\section*{Edge shape of a steep diffusion front}

When the diffusivity of a dopant is proportional to a positive power of its concentration, a profile that enters undoped material from a surface held at constant concentration ends at a finite depth. This tutorial derives that end point, the shape of the profile next to it, and two-sided bounds that hold at every depth up to the end point. The case of extrinsic boron in silicon is then solved by a convergent series and evaluated.

\section{Premises and the result}

The semiconductor fills $x\ge 0$ and is free of the dopant at $t=0$. For $t>0$ the surface concentration is held at a constant $C_s$. The dopant concentration $C(x,t)$ obeys
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D\,\frac{\partial C}{\partial x}\right),\qquad
D=D_s\left(\frac{C}{C_s}\right)^m,\quad m>0, \label{pde}
\end{equation}
where $D_s$ is the diffusivity at the surface concentration and is constant in time.

The result to be derived has two parts. First, there is a finite depth $x_f(t)$, proportional to $\sqrt t$, beyond which $C=0$. Second, as $x$ approaches $x_f$ from the surface side,
\begin{equation}
\left(\frac{C}{C_s}\right)^m\simeq\frac{m\,x_f\,(x_f-x)}{2D_s t}. \label{result}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1.

\section{Why boron gives $m=1$}

Consider a model of boron in silicon with these premises: every boron atom is an ionised acceptor of charge $-e$; holes and electrons are in local equilibrium and follow Boltzmann statistics; the charge density is zero; and the boron diffusivity without field drift is $D_B=D_1\,p/n_i$. Here $p$ is the hole concentration, $n_i$ the intrinsic carrier concentration at the process temperature, and $D_1$ the value of $D_B$ at $p=n_i$.

The flux of the negative ions contains diffusion and drift. With the Einstein relation for their mobility, $\mu=eD_B/(k_BT)$, it is
\begin{equation}
F=-D_B\frac{\partial C}{\partial x}-\frac{eD_B}{k_BT}\,C E .
\end{equation}
The minus sign of the drift term says that a negative ion moves against the field $E$. In equilibrium $p\propto\exp[-e\psi/(k_BT)]$, where $\psi$ is the electrostatic potential and $E=-\partial\psi/\partial x$. Therefore $E=(k_BT/e)\,\partial\ln p/\partial x$, and
\begin{equation}
F=-D_1\frac{p}{n_i}\left(1+C\frac{d\ln p}{dC}\right)\frac{\partial C}{\partial x}. \label{field}
\end{equation}
Zero charge density requires $p=C+n_i^2/p$, whose positive root is $p=C/2+\sqrt{C^2/4+n_i^2}$. Its logarithmic derivative is $d\ln p/dC=1/\sqrt{C^2+4n_i^2}$. With $r=C/n_i$, the factor in front of $-\partial C/\partial x$ becomes
\begin{equation}
D(C)=D_1\,\frac{\left(r+\sqrt{r^2+4}\right)^2}{2\sqrt{r^2+4}}. \label{fullD}
\end{equation}
In the extrinsic limit $r\to\infty$ the ratio of this expression to $2D_1r$ tends to 1. The extrinsic model replaces $D(C)$ by that limiting form:
\begin{equation}
D=2D_1\frac{C}{n_i}=D_s\frac{C}{C_s},\qquad D_s=\frac{2D_1C_s}{n_i}. \label{Ds}
\end{equation}
This is the power law with $m=1$. One factor of $C$ comes from the hole concentration, and the factor 2 comes from equal contributions of diffusion and field drift.

For $r\to0$, equation (\ref{fullD}) gives $D\to D_1$, which is not zero. The finite end point derived below is thus a property of the power law, which the extrinsic model continues down to $C=0$.

\section{Reduction to one variable}

The boundary and initial data contain no length. They are unchanged when $x$ is multiplied by a factor $\lambda$ and $t$ by $\lambda^2$. We therefore take a profile of the form
\begin{equation}
C(x,t)=C_s f(\eta),\qquad \eta=\frac{x}{\sqrt{D_st}} .
\end{equation}
The chain rule gives
\begin{equation}
\frac{\partial C}{\partial t}=-\frac{C_s\,\eta}{2t}f'(\eta),\qquad
\frac{\partial}{\partial x}\left(D\frac{\partial C}{\partial x}\right)=\frac{C_s}{t}\left(f^mf'\right)' .
\end{equation}
Equation (\ref{pde}) becomes an ordinary differential equation wherever $f>0$:
\begin{equation}
\left(f^mf'\right)'=-\frac{\eta}{2}f' ,\qquad f(0)=1. \label{ode}
\end{equation}

Define the dimensionless flux
\begin{equation}
J(\eta)=-f^mf'=-\frac{d}{d\eta}\,\frac{f^{m+1}}{m+1}.
\end{equation}
The second form also has a meaning where $f$ reaches zero. The premises on the profile are that $f$ is continuous, non-negative and non-increasing, that $J$ is continuous, and that the dose is finite, so that $\int_0^\infty f\,d\eta<\infty$. Continuity of $J$ expresses conservation: no dopant collects in a sheet at any depth.

\section{The integrated flux balance}

In terms of $J$, equation (\ref{ode}) reads $J'=\eta f'/2$. We integrate it from $\eta$ to the deep end of the profile, which needs two facts about that end.

The first fact is that $J\to0$. Since $f$ does not increase, $J\ge0$ and $J'\le0$, so $J$ has a limit $J_\infty\ge0$. If $J_\infty$ were positive, $f^{m+1}/(m+1)$ would fall at least at the rate $J_\infty$ for all $\eta$ and would become negative. Hence $J_\infty=0$. If instead $f$ reaches zero at a finite $\eta$, it stays zero from there on, so $J=0$ beyond that point and, by continuity, at that point.

The second fact is that $\eta f\to0$. Since $f$ does not increase, $\eta f(\eta)\le2\int_{\eta/2}^{\eta}f\,ds$, and the right side tends to zero because the dose is finite.

Integration by parts now gives
\begin{equation}
J(\eta)=-\frac12\int_\eta^\infty s f'(s)\,ds
=\frac{\eta f(\eta)}{2}+\frac12\int_\eta^\infty f(s)\,ds. \label{balance}
\end{equation}
This holds for every $\eta\ge0$. Beyond an end point both sides are zero.

\section{The profile ends at a finite depth}

The integral in (\ref{balance}) is not negative, so $J\ge\eta f/2$. Where $f>0$ we divide by $f$:
\begin{equation}
-f^{m-1}f'\ge\frac{\eta}{2}\quad\Longrightarrow\quad
\frac{d}{d\eta}f^m\le-\frac{m\eta}{2}.
\end{equation}
Integration from the surface, where $f=1$, yields
\begin{equation}
f^m\le1-\frac{m\eta^2}{4}. \label{finite}
\end{equation}
If $f$ were positive at all depths, this inequality would hold at all depths. But its right side is negative for $\eta>2/\sqrt m$, while $f^m$ cannot be negative. Therefore $f$ reaches zero at a first point $\eta_f\le2/\sqrt m$, and being non-increasing it remains zero beyond. In physical units,
\begin{equation}
x_f=\eta_f\sqrt{D_st},\qquad \frac{dx_f}{dt}=\frac{x_f}{2t}. \label{front}
\end{equation}

\section{The shape at the edge}

For $\eta<\eta_f$ the integral in (\ref{balance}) stops at $\eta_f$. Since $f$ does not increase,
\begin{equation}
0\le\int_\eta^{\eta_f}f\,ds\le(\eta_f-\eta)\,f(\eta).
\end{equation}
Insert this into (\ref{balance}) and divide by $f(\eta)$. The upper limit is $\eta/2+(\eta_f-\eta)/2=\eta_f/2$, so
\begin{equation}
\frac{\eta}{2}\le-f^{m-1}f'\le\frac{\eta_f}{2}. \label{slope}
\end{equation}
The middle term is $-(f^m)'/m$. Integrating from $\eta$ to $\eta_f$, where $f^m=0$, we obtain
\begin{equation}
\frac{m}{4}\left(\eta_f^2-\eta^2\right)\le f^m\le\frac{m}{2}\,\eta_f\left(\eta_f-\eta\right). \label{bounds}
\end{equation}
Division by the right-hand bound gives
\begin{equation}
\frac12\left(1+\frac{\eta}{\eta_f}\right)\le
\frac{f^m}{\frac m2\eta_f(\eta_f-\eta)}\le1. \label{ratio}
\end{equation}
As $\eta\to\eta_f$ the left side tends to 1, so the ratio in the middle does too. With $\eta=x/\sqrt{D_st}$ and $\eta_f=x_f/\sqrt{D_st}$ this is the edge law (\ref{result}). The derivation also shows that the straight line for $(C/C_s)^m$ is an upper bound at every depth from the surface to the front.

Three consequences follow.

\textbf{Transport at the front.} The physical flux is $F=C_s\sqrt{D_s/t}\,J$. By (\ref{balance}) and (\ref{slope}), $J/f\to\eta_f/2$ at the edge, so $F/C\to x_f/(2t)$. This is the front speed in (\ref{front}): the flux at the edge carries the local concentration forward at the speed of the edge.

\textbf{Slope of the concentration.} From (\ref{slope}), $-f'$ approaches $(\eta_f/2)f^{1-m}$ in ratio. At the edge the slope of $C$ is therefore infinite for $m>1$, finite for $m=1$ and zero for $m<1$.

\textbf{Reading a profile.} Define the edge length $\ell=2D_st/(m x_f)$. Then (\ref{result}) reads $(C/C_s)^m\simeq(x_f-x)/\ell$. A plot of $(C/C_s)^m$ against $x$ has $x_f$ as its end point and $-1/\ell$ as its slope there. Together they give $D_st=m x_f\ell/2$.

Setting $\eta=0$ and $f=1$ in (\ref{bounds}) also brackets the front position:
\begin{equation}
\sqrt{\frac2m}\le\eta_f\le\frac{2}{\sqrt m}. \label{bracket}
\end{equation}

\section{One profile for given data}

The number $\eta_f$ is fixed by the premises, because two different profiles cannot both satisfy them. Suppose $f_1$ and $f_2$ do, and $f_1>f_2$ somewhere. Let $(a,b)$ be a largest interval on which $f_1>f_2$. Both profiles equal 1 at the surface and 0 beyond their end points, so $f_1=f_2$ at $a$ and at $b$. Write (\ref{balance}) for both profiles at $a$ and at $b$ and subtract. The terms $\eta f/2$ cancel, which leaves
\begin{equation}
\left[J_1-J_2\right]_{a}-\left[J_1-J_2\right]_{b}=\frac12\int_a^b(f_1-f_2)\,d\eta>0. \label{unique}
\end{equation}
Now let $w=(f_1^{m+1}-f_2^{m+1})/(m+1)$, so that $w'=J_2-J_1$. Since $w$ is zero at both ends and positive between them, $w'(a)\ge0$ and $w'(b)\le0$. Hence $J_1-J_2$ is not positive at $a$ and not negative at $b$, and the left side of (\ref{unique}) is not positive. This contradiction excludes a second profile.

\section{The complete profile for $m=1$}

For the boron model we construct the profile from its edge inward. Put
\begin{equation}
f(\eta)=\eta_f^2\,g(z),\qquad z=1-\frac{\eta}{\eta_f},
\end{equation}
so that $z=0$ is the front and $z=1$ the surface. Since $d/d\eta=-\eta_f^{-1}d/dz$, equation (\ref{ode}) with $m=1$ becomes
\begin{equation}
(gg')'=\frac{1-z}{2}\,g',\qquad g(0)=0, \label{gode}
\end{equation}
where the prime now means $d/dz$. Insert $g=\sum_{n\ge1}a_nz^n$ and use $(gg')'=(g^2)''/2$. The coefficient of $z^{n-1}$ gives
\begin{equation}
\frac{n(n+1)}{2}\sum_{i=1}^{n}a_ia_{n+1-i}=\frac{n a_n-(n-1)a_{n-1}}{2}.
\end{equation}
For $n=1$ this is $a_1^2=a_1/2$, and the non-zero root is $a_1=1/2$, in agreement with the edge law. For $n\ge2$ the terms with $a_n$ combine to $n^2a_n/2$, so
\begin{equation}
n^2a_n=-(n-1)a_{n-1}-n(n+1)\sum_{i=2}^{n-1}a_ia_{n+1-i}.
\end{equation}
The first values are $a_2=-1/8$ and $a_3=1/144$.

\textbf{Convergence.} We show by induction that $|a_n|\le2^{-n-1}/n^2$ for $n\ge3$. Equality holds at $n=3$. For $n\ge4$, separate the two terms that contain $a_2=-1/8$:
\begin{equation}
n^2a_n=\frac{n^2-3n+4}{4}\,a_{n-1}-n(n+1)\sum_{i=3}^{n-2}a_ia_{n+1-i}. \label{rec}
\end{equation}
Because $n^2-3n+4=(n-1)^2-(n-3)\le(n-1)^2$, the first term is at most $2^{-n-2}$ in magnitude. For the second, let $j=n+1-i$. Then
\begin{equation}
\frac{1}{i^2j^2}=\frac{1}{(n+1)^2}\left(\frac1i+\frac1j\right)^2\le\frac{2}{(n+1)^2}\left(\frac1{i^2}+\frac1{j^2}\right).
\end{equation}
Since $\sum_{i\ge3}i^{-2}<\sum_{i\ge3}1/[i(i-1)]=1/2$, the sum of $1/(i^2j^2)$ is below $2/(n+1)^2$. Each product $|a_ia_j|$ is at most $2^{-n-3}/(i^2j^2)$, so the second term is below $2^{-n-2}$. The two terms together stay below $2^{-n-1}$, which completes the induction. The series converges for $|z|<2$, a range that includes the whole profile.

\textbf{The premises are met.} Integrating (\ref{gode}) from the front gives
\begin{equation}
gg'=\frac{(1-z)g}{2}+\frac12\int_0^zg\,dz_1. \label{gbalance}
\end{equation}
Near the front $g>0$. As long as $g>0$, the right side is positive for $0<z\le1$, so $g'>0$ and $g$ keeps rising. The profile is thus positive and decreases from the surface to the front. Its flux vanishes at the front and joins continuously to zero.

\textbf{The front number.} The surface condition $f(0)=1$ requires
\begin{equation}
\eta_f=\frac{1}{\sqrt{g(1)}}.
\end{equation}
Summing the series through $n=8$ leaves a remainder of magnitude at most $2^{-9}/9^2$, or 2.4 × 10⁻⁵. With this remainder added or subtracted, $\eta_f$ lies between 1.6160 and 1.6162. The partial sum itself gives $\eta_f=$ 1.616, which is used below.

\section{Numerical illustration: extrinsic boron in silicon}

Take a surface concentration of 10²⁰ cm$^{-3}$ and a diffusion time of 3600 s. The model parameters are an assumed $D_1$ of 2 × 10⁻¹⁵ cm$^2$/s and an assumed $n_i$ of 5 × 10¹⁸ cm$^{-3}$ at the process temperature. All depths below are results of this model.

Equation (\ref{Ds}) gives a surface diffusivity $D_s$ of 8.00 × 10⁻¹⁴ cm$^2$/s, and $\sqrt{D_st}$ is 170 nm. The front lies at
\begin{equation}
x_f=\eta_f\sqrt{D_st},
\end{equation}
which is 274 nm. The edge length $\ell=2D_st/x_f$ is 210 nm.

The table compares the lower bound from (\ref{bounds}), the series profile, and the edge line (\ref{result}), all as values of $C/C_s$.

\begin{center}
\begin{tabular}{ccccc}
$x/x_f$ & $x$ (nm) & lower bound & profile & edge line\\
\hline
0.50 & 137 & 0.490 & 0.574 & 0.653\\
0.70 & 192 & 0.333 & 0.363 & 0.392\\
0.80 & 219 & 0.235 & 0.248 & 0.261\\
0.90 & 247 & 0.124 & 0.127 & 0.131
\end{tabular}
\end{center}

In the last row the edge line exceeds the profile by 2.5 percent. The concentration there is still above $n_i$.

Depth $x$ runs from the surface to the front in the plot of the same three expressions for $C/C_s$, with $C_s$ fixed at 10²⁰ cm$^{-3}$, $t$ at 3600 s, $D_1$ at 2 × 10⁻¹⁵ cm$^2$/s and $n_i$ at 5 × 10¹⁸ cm$^{-3}$. The profile stays between the lower bound and the edge line, and all three come together at the front. Toward the surface they separate: at $x=0$ the edge line reaches 1.31 and the lower bound 0.653, while the profile is at 1.

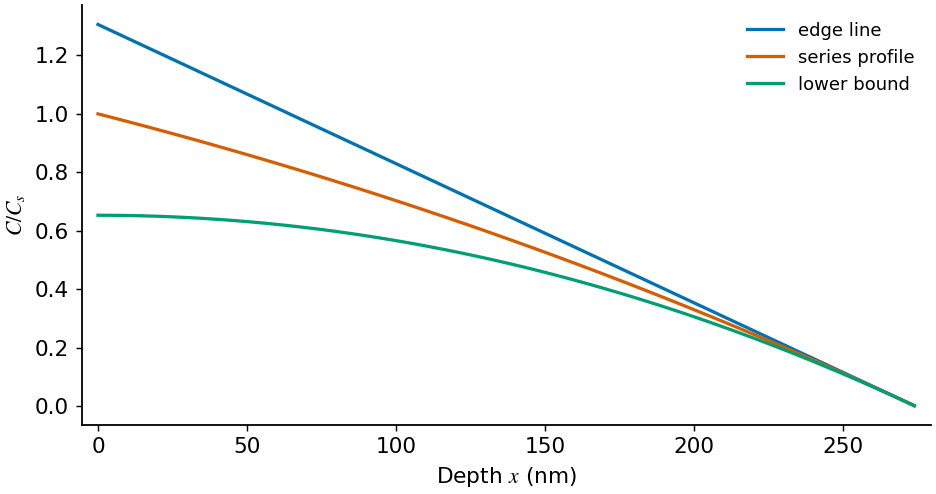

Now ask at which depth the boron concentration has fallen to 2 × 10¹⁹ cm$^{-3}$. Solving the edge line for $x$ gives
\begin{equation}
x=x_f-\ell\,\frac{C}{C_s},
\end{equation}
which is 232.3 nm. The series profile gives 230.5 nm. The lower bound in (\ref{bounds}), solved for the depth, gives $x\ge x_f\sqrt{1-4C/(\eta_f^2C_s)}$, or 228.4 nm. The edge line thus places this concentration 1.7 nm too deep within the power-law model.

At the same concentration, the diffusivity (\ref{fullD}) is 1.003 times its extrinsic form $2D_1C/n_i$. The model profile falls to $n_i$ at 264 nm. Between that depth and $x_f$ the concentration is below $n_i$, so the extrinsic premise $C\gg n_i$ is not met there, and the end point is the continuation of the power law to zero concentration.